## Jump conditions for a double layer in an electronegative presheath

### Setting, conventions and result

A plasma of CF$_3^+$ ions, F$^-$ ions and electrons expands along $x$ and contains a stationary, planar double layer. Subscript 1 marks its upstream end and subscript 2 its downstream end. Both ends are neutral and free of field. The layer is treated as having constant cross-section, and no particles are created, lost or scattered inside it.

The elementary charge is $e>0$, both ion species are singly charged, and the temperatures $T_e$ and $T_-$ are in volts. The potential $V$ is zero upstream and falls to $-\Phi T_e$ downstream, with $\Phi>0$. Define

$$
\eta=-\frac{V}{T_e},\qquad \alpha=\frac{n_{-1}}{n_{e1}},\qquad \gamma=\frac{T_e}{T_-}>1,\qquad w=\frac{Mu_1^2}{2eT_e},
$$

where $M$ is the CF$_3^+$ mass and $u_1>0$ the speed at which these cold ions enter. The electron density upstream is written $n_1$. The jump conditions are

$$
e^{-\Phi}+\alpha e^{-\gamma\Phi}=\frac{1+\alpha}{\sqrt{1+\Phi/w}}, \tag{1}
$$

$$
1-e^{-\Phi}+\frac{\alpha}{\gamma}\left(1-e^{-\gamma\Phi}\right)=2w(1+\alpha)\left[\sqrt{1+\frac{\Phi}{w}}-1\right]. \tag{2}
$$

In the exponentials $e$ is the base of natural logarithms.

### First derivation: integrating Poisson's equation

**Densities.** The cold positive ions obey

$$
\frac{d(n_+u)}{dx}=0,\qquad Mu\frac{du}{dx}=-e\frac{dV}{dx}.
$$

The second equation integrates to $Mu^2/2+eV=Mu_1^2/2$, so $u=u_1\sqrt{1+\eta/w}$. Upstream neutrality gives $n_{+1}=(1+\alpha)n_1$, and continuity then gives

$$
n_+=\frac{(1+\alpha)n_1}{\sqrt{1+\eta/w}}.
$$

The electrons are an isothermal fluid of pressure $en_eT_e$ in which the electric force balances the pressure gradient:

$$
0=en_e\frac{dV}{dx}-eT_e\frac{dn_e}{dx}\quad\Rightarrow\quad n_e=n_1e^{-\eta}.
$$

The same balance for F$^-$, with $T_-=T_e/\gamma$, gives $n_-=\alpha n_1e^{-\gamma\eta}$.

**First integral.** With $\lambda^2=\varepsilon_0T_e/(en_1)$, Poisson's equation becomes

$$
\lambda^2\frac{d^2\eta}{dx^2}=R(\eta),\qquad
R(\eta)=\frac{1+\alpha}{\sqrt{1+\eta/w}}-e^{-\eta}-\alpha e^{-\gamma\eta}.
$$

Multiplication by $d\eta/dx$ and integration from the field-free upstream end give

$$
\frac{\lambda^2}{2}\left(\frac{d\eta}{dx}\right)^2=S(\eta),\qquad S(\eta)=\int_0^\eta R(t)\,dt,
$$

$$
S(\eta)=2w(1+\alpha)\left[\sqrt{1+\frac{\eta}{w}}-1\right]-\left(1-e^{-\eta}\right)-\frac{\alpha}{\gamma}\left(1-e^{-\gamma\eta}\right).
$$

**Downstream end.** Neutrality there requires $R(\Phi)=0$, which is (1). Absence of field requires $S(\Phi)=0$, which is (2).

**Which solutions are double layers.** The profile also needs $S>0$ for $0<\eta<\Phi$. Since $S(0)=R(0)=0$ and

$$
S''(0)=1+\alpha\gamma-\frac{1+\alpha}{2w},
$$

a solution with $2w<(1+\alpha)/(1+\alpha\gamma)$ makes $S$ negative just inside the layer and is excluded. Conversely, a solution of (1) and (2) with

$$
2w>\frac{1+\alpha}{1+\alpha\gamma} \tag{3}
$$

does describe a double layer, as follows.

Let $N=e^{-\eta}+\alpha e^{-\gamma\eta}$ and $h=\ln(Nn_1/n_+)$, so that $R$ and $h$ have the same zeros. Then

$$
h'=\frac{1}{2(w+\eta)}-\frac1L,\qquad
L=-\frac{N}{N'}=\frac1\gamma+\frac{1-1/\gamma}{1+\alpha\gamma e^{-(\gamma-1)\eta}}.
$$

The zeros of $h'$ for $\eta>0$ are those of $D=2(w+\eta)-L$. The logistic function $L$ has one inflection on the real line, so $D''$ has one zero and $D$ has at most three, counted with multiplicity. By (3), $D(0)>0$; also $D\to\infty$ as $\eta\to\infty$. The number of zeros for $\eta>0$ is therefore even, hence at most two. By Rolle's theorem $h$, and with it $R$, has at most three zeros for $\eta\ge0$.

Two of them are $0$ and $\Phi$. Because $S(0)=S(\Phi)=0$, Rolle's theorem places the third between them. Condition (3) makes $S$ rise from zero at first; after the interior zero of $R$ it must fall to reach $S(\Phi)=0$. Thus $S>0$ throughout the interior. At both ends $S$ vanishes at least quadratically, so the integral $x=\lambda\int d\eta/\sqrt{2S}$ diverges there, and the profile approaches its two end states as $x\to\mp\infty$.

### Second derivation: momentum carried by particles

Take a slab whose faces lie in the uniform regions on either side of the layer. The potential inside lies between its two end values. This derivation follows particles from face to face and balances the momentum they carry.

**Negative particles.** Consider a negative species of mass $m$, upstream density $n_0$ and temperature $T$ in volts. For the velocity component $v$ along $x$, let its upstream distribution be the full Maxwellian

$$
f_1(v)=n_0\sqrt{\frac{m}{2\pi eT}}\exp\left(-\frac{mv^2}{2eT}\right).
$$

The potential energy of a negative particle is higher downstream by $e\Phi T_e$. Every orbit present at the downstream face therefore connects to the upstream face, where its kinetic energy is $mv^2/2+e\Phi T_e$. By Liouville's theorem $f$ is constant along a collisionless orbit, so

$$
f_2(v)=f_1(v)\,e^{-\Phi T_e/T}.
$$

Integration over all $v$ gives the density and the momentum flux:

$$
n_2=\int f_2\,dv=n_0e^{-\Phi T_e/T},\qquad
\int mv^2f_2\,dv=en_0Te^{-\Phi T_e/T}.
$$

The upstream momentum flux is $en_0T$. The mass $m$ has cancelled from densities and momentum fluxes alike. For electrons the exponent is $-\Phi$; for F$^-$ it is $-\gamma\Phi$.

**Positive ions.** Let $\Gamma$ be the number of ions crossing unit area per unit time. An ion spends a time $dx/u$ in a thickness $dx$, so the ion density is $\Gamma/u$. Each ion gains the energy $e\Phi T_e$ in crossing:

$$
\frac{Mu_2^2}{2}=\frac{Mu_1^2}{2}+e\Phi T_e
\quad\Rightarrow\quad
\frac{u_2}{u_1}=\sqrt{1+\frac{\Phi}{w}}.
$$

Neutrality at the upstream face fixes $\Gamma=(1+\alpha)n_1u_1$. Neutrality at the downstream face reads

$$
\frac{\Gamma}{u_2}=n_1\left(e^{-\Phi}+\alpha e^{-\gamma\Phi}\right),
$$

which is (1).

**Force on the slab.** Divide the planar charge distribution into thin sheets. Charges outside the slab produce a uniform field $E_0$ within it. If the slab holds charge $Q$ per unit area, the fields at its faces are

$$
E_1=E_0-\frac{Q}{2\varepsilon_0}=0,\qquad E_2=E_0+\frac{Q}{2\varepsilon_0}=0.
$$

Hence $Q=0$ and $E_0=0$: no external force acts on the contents. The forces between sheets inside the slab are equal and opposite and cancel in pairs. The total electric force on the contents is zero, and in steady state the momentum fluxes through the two faces are equal:

$$
M\Gamma u_1+en_1T_e+e\alpha n_1T_-
=M\Gamma u_2+en_1T_ee^{-\Phi}+e\alpha n_1T_-e^{-\gamma\Phi}.
$$

Collect the terms of the negative species on the left and divide by $en_1T_e$:

$$
1-e^{-\Phi}+\frac\alpha\gamma\left(1-e^{-\gamma\Phi}\right)
=\frac{M\Gamma(u_2-u_1)}{en_1T_e}
=(1+\alpha)\frac{Mu_1^2}{eT_e}\left(\frac{u_2}{u_1}-1\right).
$$

Since $Mu_1^2/(eT_e)=2w$, this is (2).

### What each route assumes

Both routes assume a steady planar layer of constant cross-section, neutral field-free ends, and cold positive ions that cross without collisions, creation or loss. They differ as follows.

| | Poisson route | Momentum route |
|---|---|---|
| Electrons and F$^-$ | Isothermal fluids in local force balance | Collisionless orbits with a Maxwellian distribution upstream |
| Electrostatics | Poisson's equation at every point | Fields at the faces and pairwise cancellation of sheet forces |
| Interior potential | Enters through the local densities | Stays between the end values |
| Outcome | Conditions (1) and (2), the profile equation and criterion (3) | Conditions (1) and (2) |

The Poisson route does not use the velocity distribution of the negative species. The momentum route does not use their densities inside the layer.

### Evaluation for the CF$_4$ model

Condition (1) gives $\sqrt{1+\Phi/w}=(1+\alpha)/N(\Phi)$. Eliminating $w$ from (2) leaves one equation for the drop:

$$
1-e^{-\Phi}+\frac\alpha\gamma\left(1-e^{-\gamma\Phi}\right)
=\frac{2(1+\alpha)\,\Phi\,N(\Phi)}{1+\alpha+N(\Phi)},
\qquad
w=\frac{\Phi}{[(1+\alpha)/N(\Phi)]^2-1}.
$$

Take $\gamma=$ 40, a CF$_3^+$ mass of 69 amu, an assumed upstream ratio $\alpha=$ 1 and an assumed electron temperature $T_e=$ 3 V. A root of the model is:

| Quantity | Value |
|---|---|
| Normalized drop $\Phi$ | 0.855 |
| Potential drop $\Phi T_e$ | 2.56 V |
| Entry energy $w$ | 0.0405 |
| Smallest $w$ allowed by (3), as a limit | 0.0244 |
| Entry speed $u_1$ | 583 m/s |
| Exit speed $u_2$ | 2740 m/s |
| Downstream ratio $n_{-2}/n_{e2}=\alpha e^{-(\gamma-1)\Phi}$ | 3.30 × 10⁻¹⁵ |

This root satisfies (3), so it is a double layer. The ions leave with $w+\Phi=$ 0.895, which exceeds $1/2$; their exit speed is therefore above $\sqrt{eT_e/M}$.

For a second assumed ratio, $\alpha=$ 2, the equations have a root at $\Phi=$ 0.904 with $w=$ 0.0168. Criterion (3) demands $w$ above 0.0185, so this root satisfies both jump conditions and yet is not a double layer.

$\alpha$ is varied at fixed $\gamma=$ 40, and the entry energy $w$ of the root is plotted with the limit set by (3). Both fall as $\alpha$ rises, but the root falls faster and crosses the limit between $\alpha=$ 1 and $\alpha=$ 2. Only the roots above the limit are double layers.

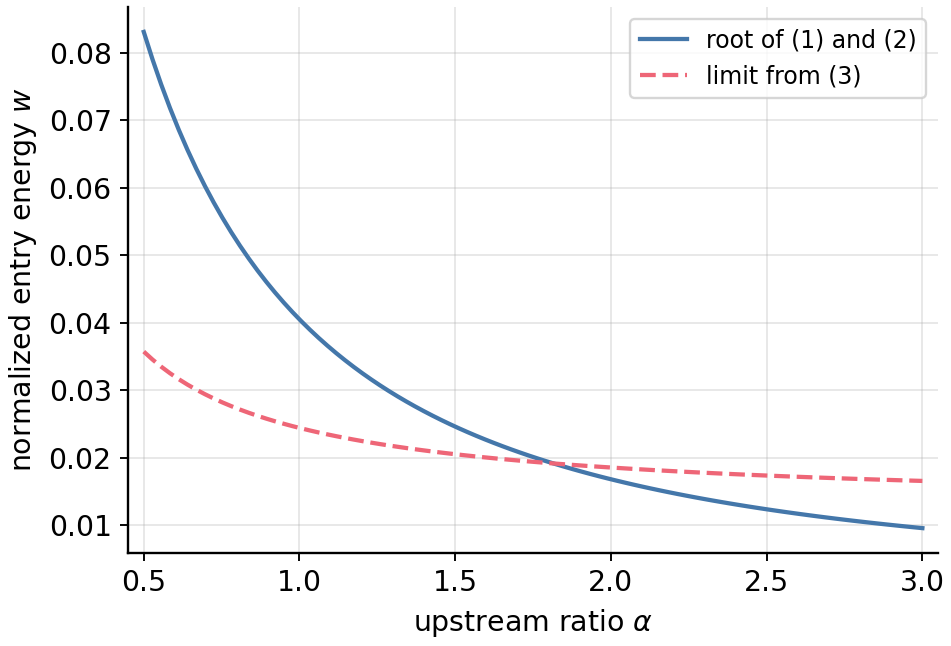

